# Gap, stiffness and width offset of a strip from its pull-in

## The problem

Two rigid nitride strips coated with graphene hang on springs above a ground plane. Both have the length $L$ = 2000 µm. They share three unknown parameters: the rest gap $g$, the spring constant $k$, and the offset $\delta$ of the real width $b=w+\delta$ from the drawn width $w$.

The readings below were made for this exercise. Their standard errors are independent, and $L$ and $w$ are taken as free of error.

| Strip | Drawn width $w$ (µm) | Pull-in voltage (V) | Travel at pull-in $x$ (nm) |
|---|---|---|---|
| 1 | 40 | 16.754 ± 0.005 | 503 ± 1 |
| 2 | 120 | 9.692 ± 0.005 | not read |

Find $g$, $k$ and $\delta$ with their standard errors.

## Model

We treat each coated strip as a perfect conductor of zero thickness in vacuum, at voltage $V$ above an infinite grounded plane. It stays parallel to the plane and moves quasi-statically against a linear spring. Its momentary gap is $h$. We take $L\gg b\gg g$, treat the field as two-dimensional and the two long edges as independent, and work to first order in $g/b$.

## Force with side fringing

Let $X$ run along the ground plane and $Y$ upward. The field of one edge follows from the conformal map

$$X+iY=\frac{h}{\pi}\left(1+\zeta+e^{\zeta}\right),\qquad \zeta=p+iq,\quad 0\le q\le\pi,$$

with potential $Vq/\pi$. The line $q=0$ maps to the ground plane, and $q=\pi$ to the two faces of the half-plane $Y=h$, $X\le0$. On the ground plane the field is $E=V/[h(1+e^p)]$, and $dX=(h/\pi)(1+e^p)\,dp$.

The Maxwell stress $\varepsilon_0E^2/2$, integrated from $X=-s$ (where $p=p_s$) outward, gives the force per unit length

$$\frac{\varepsilon_0V^2}{2\pi h}\int_{p_s}^{\infty}\frac{dp}{1+e^p}=\frac{\varepsilon_0V^2}{2\pi h}\ln\left(1+e^{-p_s}\right).$$

For $s\gg h$ the map gives $p_s\to-1-\pi s/h$, so this force tends to $\varepsilon_0V^2(s+h/\pi)/2h^2$. Each edge thus adds $h/\pi$ to the width. The strip feels the opposite of the force on the plane, and two halves with $s=b/2$ give the attraction

$$F=\frac{\varepsilon_0LV^2}{2h^2}\left(b+\frac{2h}{\pi}\right).\tag{1}$$

## Pull-in

With $u=h/g$ and $\eta=2g/\pi b$, the balance $F=k(g-h)$ reads

$$V^2=\frac{2kg^3}{\varepsilon_0Lb}\,f(u),\qquad f(u)=\frac{(1-u)u^2}{1+\eta u}.\tag{2}$$

An equilibrium is stable as long as the voltage that holds it rises with travel, so pull-in occurs at the maximum of $f$. There

$$2-3u+\eta u(1-2u)=0,$$

and to first order $u=2/3-2\eta/27$. Because $f$ is stationary, this shift leaves its maximum unchanged at first order: $f_{\max}=(4/27)/(1+2\eta/3)$. The pull-in voltage and the travel $x=g(1-u)$ are therefore

$$V_{\rm PI}=\sqrt{\frac{8kg^3}{27\varepsilon_0Lb}}\left(1-\frac{2g}{3\pi b}\right),\qquad x=\frac g3+\frac{4g^2}{27\pi b}.\tag{3}$$

Side fringing lowers the voltage by the fraction $2g/3\pi b$ and lengthens the travel by $4g^2/27\pi b$.

## Inversion

To the same order, $V_{\rm PI}^{-2}$ is linear in the drawn width:

$$\frac1{V_{\rm PI}^2}=A\,(w+c),\qquad A=\frac{27\varepsilon_0L}{8kg^3},\qquad c=\delta+\frac{4g}{3\pi}.\tag{4}$$

Voltages for any number of widths thus fix just two combinations, $A$ and $c$. The travel is needed to separate fringing from the width offset.

The two pull-in voltages $V_1$ and $V_2$ give, with $r=V_1^2/V_2^2$,

$$A=\frac{V_2^{-2}-V_1^{-2}}{w_2-w_1},\qquad c=\frac{w_2-rw_1}{r-1}.$$

We find $c$ = 0.237 µm. Define $B_i=w_i+c$. Replacing $b$ by $B_1$ in the travel formula changes it at second order, so the first-order solution is

$$g=3x-\frac{4x^2}{\pi B_1},\qquad \delta=c-\frac{4g}{3\pi},\qquad k=\frac{27\varepsilon_0L}{8Ag^3}.\tag{5}$$

## How the errors carry through

The logarithmic differential of (4) is $-2\,dV_i/V_i=dA/A+dc/B_i$. Solving this pair of equations gives

$$dc=-\frac{2B_1B_2}{w_2-w_1}\left(\frac{dV_1}{V_1}-\frac{dV_2}{V_2}\right),\qquad \frac{dA}{A}=\frac{2}{w_2-w_1}\left(B_1\frac{dV_1}{V_1}-B_2\frac{dV_2}{V_2}\right).$$

A common scale error of the voltages cancels in $c$. Independent errors $\sigma_V$ add in quadrature:

$$\sigma_c=\frac{2B_1B_2\,\sigma_V}{w_2-w_1}\sqrt{\frac1{V_1^2}+\frac1{V_2^2}},\qquad \frac{\sigma_A}{A}=\frac{2\sigma_V}{w_2-w_1}\sqrt{\frac{B_1^2}{V_1^2}+\frac{B_2^2}{V_2^2}}.$$

These amount to 0.072 µm and 0.16 %.

In (5), $\partial g/\partial c=4x^2/\pi B_1^2$ is of second order and drops out. The error of $g$ then comes from the travel error $\sigma_x$ and is independent of the errors of $c$ and $A$:

$$\sigma_g=\left(3-\frac{8x}{\pi B_1}\right)\sigma_x,\qquad \sigma_\delta^2=\sigma_c^2+\left(\frac{4\sigma_g}{3\pi}\right)^2,\qquad \left(\frac{\sigma_k}{k}\right)^2=\left(\frac{\sigma_A}{A}\right)^2+\left(\frac{3\sigma_g}{g}\right)^2.$$

The voltages dominate $\sigma_\delta$. The travel dominates $\sigma_k$, since $3\sigma_g/g$ is 0.59 %.

## Result

The table lists the inferred parameters of the model. The last column reads the same data without fringing, that is, with $g=3x$ and $\delta=c$.

| Parameter | With fringing | Without fringing |
|---|---|---|
| $g$ (µm) | 1.501 ± 0.003 | 1.509 |
| $k$ (N/m) | 199.6 ± 1.2 | 196.4 |
| $\delta$ (µm) | -0.40 ± 0.07 | 0.24 |

With the fringing parameters, numerical maximisation of (2) returns 16.754 V, 9.692 V and 503 nm, each within its reading's standard error.

For strip 1, fringing lowers the pull-in voltage by 0.80 % and adds 2.7 nm of travel. Leaving it out shifts the inferred offset by $4g/3\pi$ = 0.64 µm, or 8.8 standard errors, and reverses its sign: the strips would appear wider than drawn, whereas the model with fringing finds them narrower.

Separating fringing from the width offset starts from (4): the voltages fix $c$ = 0.237 µm and so allow any pair on the line $\delta=c-4g/3\pi$, plotted here together with the lines for $c\pm\sigma_c$. The travel selects $g$ = 1.501 µm, where the line has fallen to $\delta$ = -0.40 µm and the whole error band lies below zero. Without fringing, the offset would stay at the positive value $c$ for any gap.

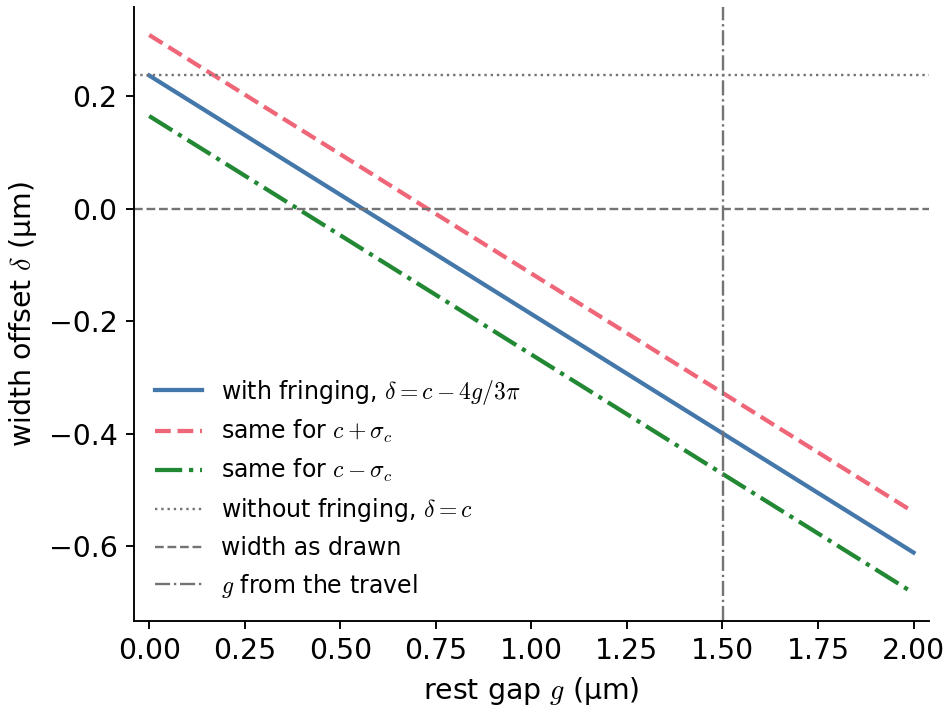

